# Binomial roughness benchmark for lattice kinetic Monte Carlo

A lattice simulation of atomic layer deposition (ALD) can be tested against a closed result when its columns grow independently. If each column gains one layer of height $h$ with probability $g$ per cycle, then after $N$ cycles

$$
\langle H\rangle = N g h,\qquad \sigma = h\sqrt{N g(1-g)} ,
$$

where $\langle H\rangle$ is the mean thickness and $\sigma$ the rms roughness of an infinitely large lattice. This page derives both, then the correction and the statistical scatter for a finite lattice.

## Premises and conventions

1. The lattice has $M\ge 2$ columns, $i=1,\dots,M$, all of height zero at the start.
2. In cycle $n$ column $i$ gains the height $hX_{i,n}$, where $X_{i,n}$ is 1 with probability $g$ and 0 with probability $1-g$. The value of $g$ is the same for all columns and cycles, and $0<g<1$.
3. All $X_{i,n}$ are mutually independent, between columns and between cycles.

Angle brackets denote the average over many runs with different random numbers. A bar denotes the average over the columns of one run. The roughness of one run is measured from that run's own mean height:

$$
W^2=\frac1M\sum_{i=1}^{M}(H_i-\bar H)^2,\qquad \bar H=\frac1M\sum_{i=1}^{M}H_i .
$$

**Link to a rate.** Let a column react at a constant rate $k$ during a pulse of length $t$, and let it be blocked after its first reaction until the next cycle. The waiting time has the density $k e^{-k\tau}$, so

$$
g=\int_0^t k e^{-k\tau}\,d\tau = 1-e^{-kt}.
$$

The blocking is the self-limiting step, and it restricts $X_{i,n}$ to 0 or 1.

## Step 1: distribution of one column

The height is $H_i=hK_i$ with the layer count $K_i=\sum_n X_{i,n}$. A given sequence of $k$ gains and $N-k$ misses has probability $g^k(1-g)^{N-k}$ by independence, and there are $\binom Nk$ such sequences. Hence

$$
P(K_i=k)=\binom Nk g^k(1-g)^{N-k},\qquad k=0,\dots,N .
$$

## Step 2: mean and variance of one column

Since $X_{i,n}$ takes the values 0 and 1, $X_{i,n}^2=X_{i,n}$. Therefore

$$
\langle X_{i,n}\rangle=g,\qquad \operatorname{Var}X_{i,n}=\langle X_{i,n}^2\rangle-\langle X_{i,n}\rangle^2=g-g^2=g(1-g).
$$

Means add, and variances of independent variables add too. Summing over $N$ cycles gives

$$
\langle K_i\rangle=Ng,\qquad v\equiv\operatorname{Var}K_i=Ng(1-g).
$$

Multiplication by $h$ gives $\langle H_i\rangle=Ngh$ and $\operatorname{Var}H_i=h^2v=\sigma^2$. All columns have the same mean, so $\langle\bar H\rangle=Ngh$ as well, and the mean growth per cycle is $gh$.

## Step 3: from one column to the lattice roughness

Expanding the squares shows that $W^2$ can be written with height differences, which removes $\bar H$:

$$
W^2=\frac1M\sum_i H_i^2-\bar H^2=\frac1{M^2}\sum_{i<j}(H_i-H_j)^2 .
$$

For two different columns the means cancel, and independence gives

$$
\langle(H_i-H_j)^2\rangle=\operatorname{Var}H_i+\operatorname{Var}H_j=2\sigma^2 .
$$

There are $M(M-1)/2$ pairs, so

$$
\boxed{\;\langle W^2\rangle=\left(1-\frac1M\right)h^2Ng(1-g)\;}
$$

The factor $1-1/M$ arises because the heights are measured from the mean of the same run. It tends to 1 as $M\to\infty$.

Average $W^2$ over runs, then take the root. Because $\operatorname{Var}W=\langle W^2\rangle-\langle W\rangle^2\ge0$, the average of $W$ itself cannot exceed $\sqrt{\langle W^2\rangle}$.

## Step 4: scatter between runs

A test needs a tolerance. For the mean thickness, $\bar H$ is an average of $M$ independent heights, so its standard deviation is $\sigma/\sqrt M$.

For the roughness, let $Y_i=K_i-Ng$ and $S^2=\dfrac{M}{M-1}\dfrac{W^2}{h^2}$, so that $\langle S^2\rangle=v$. Then

$$
(M-1)S^2=\sum_iY_i^2-\frac1M\Big(\sum_iY_i\Big)^2
=\frac{M-1}{M}\sum_iY_i^2-\frac2M\sum_{i<j}Y_iY_j .
$$

Any two different terms on the right are uncorrelated: the average of their product either factorises or contains a lone factor $\langle Y_j\rangle=0$. Their variances therefore add. With $\mu_4=\langle Y_i^4\rangle$, each $Y_i^2$ has variance $\mu_4-v^2$ and each $Y_iY_j$ has variance $v^2$. Division by $(M-1)^2$ leaves

$$
\operatorname{Var}S^2=\frac{\mu_4-v^2}{M}+\frac{2v^2}{M(M-1)} .
$$

To find $\mu_4$, write $Y_i=\sum_n\xi_n$ with $\xi_n=X_{i,n}-g$. In the fourth power, every term with a lone $\xi_n$ averages to zero. What remains is

$$
\mu_4=N\langle\xi^4\rangle+3N(N-1)\langle\xi^2\rangle^2 .
$$

The two moments are $\langle\xi^2\rangle=g(1-g)$ and

$$
\langle\xi^4\rangle=g(1-g)^4+(1-g)g^4=g(1-g)\,[1-3g(1-g)] .
$$

Insertion gives $\mu_4=3v^2+v\,[1-6g(1-g)]$. Since $W^2$ is proportional to $S^2$, both have the same relative standard deviation $\varepsilon$:

$$
\varepsilon^2=\frac{\operatorname{Var}S^2}{v^2}=\frac{2}{M-1}+\frac{1-6g(1-g)}{M\,N g(1-g)} .
$$

At fixed $N$, $\varepsilon\to0$ as $M\to\infty$. By Chebyshev's inequality $W^2$ then converges in probability to $\sigma^2$, so $\sigma$ is the roughness of the large lattice. For an average over $R$ independent runs, the relative standard deviation of $W^2$ is $\varepsilon/\sqrt R$.

## Reading a departure

**Missing self-limitation.** The benchmark gives $\sigma^2/(h\langle H\rangle)=1-g$. If the code fails to block a column after its first reaction, the number of reactions at constant rate is Poisson distributed, with mean and variance both equal to $Nkt$. The same ratio is then 1.

The mean number of layers gained per cycle, $\langle H\rangle/(Nh)$, is varied from 0 to 1 in the plot, which compares the large-lattice roughness with and without blocking, divided by $h\sqrt N$ so that the curves hold for any $N$ and $h$. With blocking this number equals $g$, and the roughness peaks at $g=1/2$ and returns to zero at $g=1$. Without blocking it keeps rising, so the two cases nearly coincide at small growth per cycle and separate clearly at large growth.

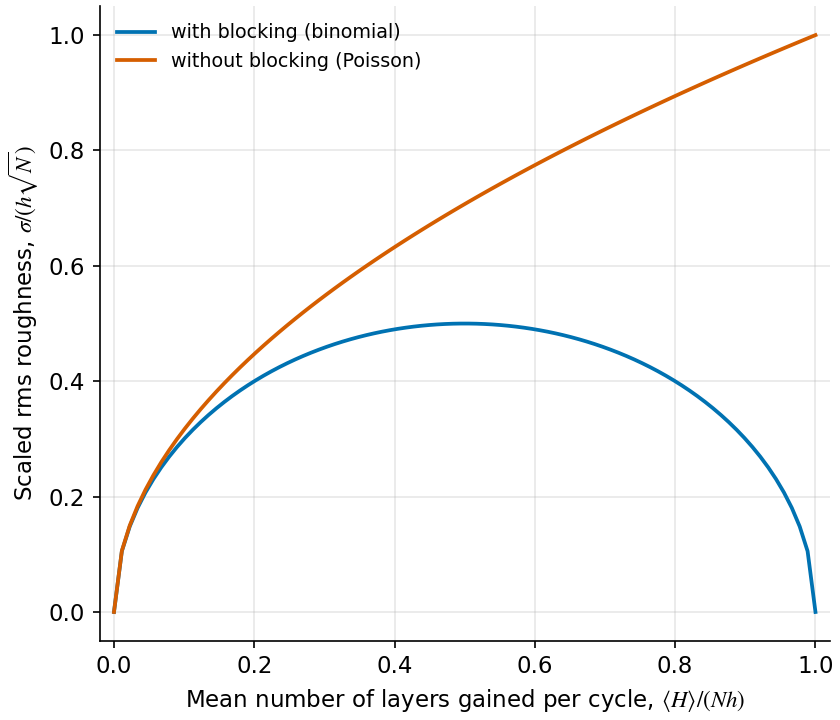

**Correlated columns.** Suppose the columns share one mean and one variance $s^2$, but have an average pair covariance $\bar C$. The pair form of Step 3 then gives

$$
\langle W^2\rangle=\left(1-\frac1M\right)(s^2-\bar C).
$$

At fixed $s^2$, a positive $\bar C$ lowers the roughness. Agreement in $\langle W^2\rangle$ alone does not prove independence, because $s^2$ and $\bar C$ can change by the same amount.

## Numerical illustration: HfO$_2$ model

The model has $g=0.3$ and runs for $N=50$ cycles. The layer height $h=0.3$ nm and the square lattice of 100 × 100 columns are assumed, so the results belong to this model and are not measured properties of HfO$_2$.

| Quantity | Formula | Value |
|---|---|---|
| Mean growth per cycle | $gh$ | 0.0900 nm |
| Mean thickness | $Ngh$ | 4.50 nm |
| Standard deviation of $\bar H$ | $\sigma/\sqrt M$ | 0.00972 nm |
| Large-lattice rms roughness | $h\sqrt{Ng(1-g)}$ | 0.972 nm |
| Finite-lattice reduction of $\langle W^2\rangle$ | $1/M$ | 0.010 % |
| Relative standard deviation of $W^2$ | $\varepsilon$ | 1.41 % |

The finite-lattice reduction is smaller than the scatter of a single run. Two standard deviations of $W^2$ on either side of its mean correspond to $W$ between 0.9583 nm and 0.9856 nm. By Chebyshev's inequality, a correct simulation with independent columns gives a value in this interval with a probability of at least 3/4.